A ferroelectric domain wall advances when a small step forms on it and grows. How strongly the field changes the stepping rate and how large the critical step is seem to be separate questions, one for kinetics, one for geometry. The figure answers both from one analytic model with illustrative parameters, in which thin triangular steps start at an ideal electrode.

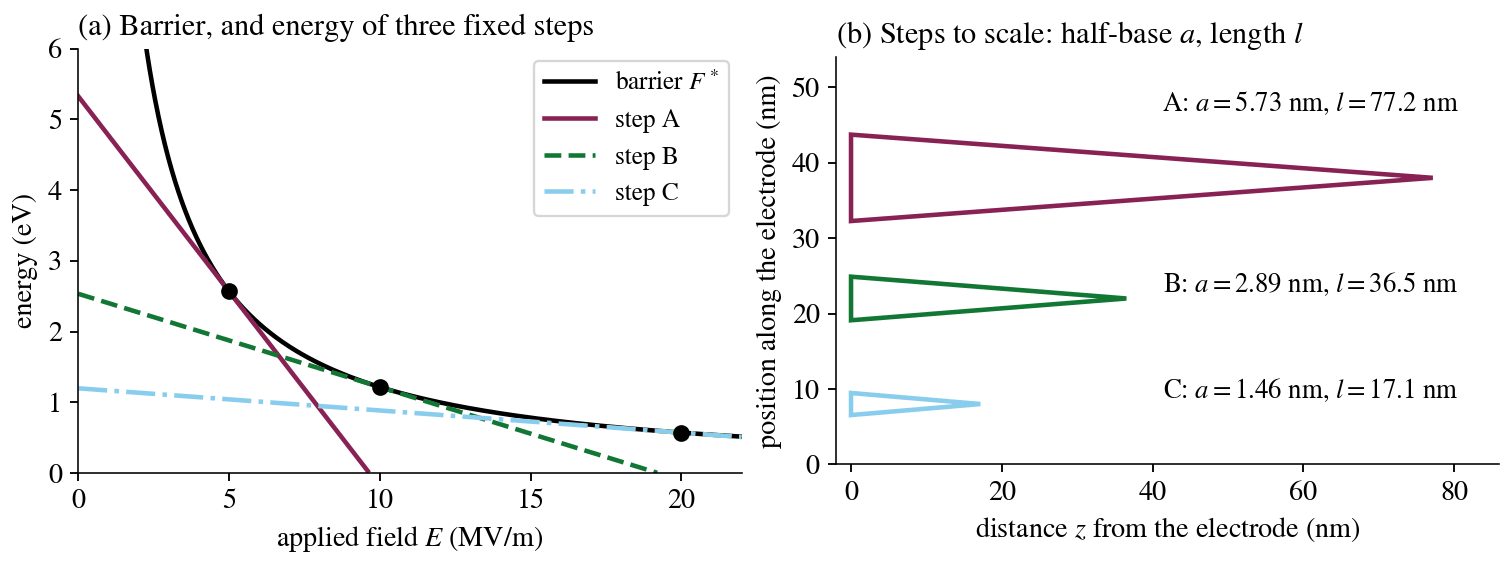

The left panel plots energy against applied field. A black curve, the barrier, plunges from the top edge near 2 MV/m and flattens towards 0.5 eV at the right edge. Three straight lines touch it from below, at black dots at 5, 10 and 20 MV/m. Each gives the energy of one step whose size is held fixed. Line A, solid dark red, is the steepest, falling from about 5.3 eV at zero field to zero near 9.6 MV/m. B, dashed green, is gentler; C, dash-dotted light blue, is nearly flat.

The right panel draws the same steps to scale, in matching colours: three slender triangles, bases on the electrode at the left, tips pointing right. A is at the top and largest, C at the bottom and smallest. Labels give half-base $a$ and length $l$.

The steepness on the left measures the area on the right. The field acts on a fixed step through its reversed polarization, so the line's slope is $-2Pc\,al$, with polarization $P=0.25$ C/m² and step height $c=0.4$ nm. Line A drops $5.3/9.6\approx0.55$ eV per MV/m, which gives $al\approx440$ nm². Multiply the two lengths labelled on triangle A to check; B can be tested in the same way.

The barrier shares this slope at the dot because the critical step is a stationary point: small changes in its shape cost nothing to first order. If the rate's prefactor doesn't depend on field, $kT\,d\ln(\text{rate})/dE$ therefore equals $2P$ times the critical step's volume. Kinetics yields the product $al$, but not how slender the step is.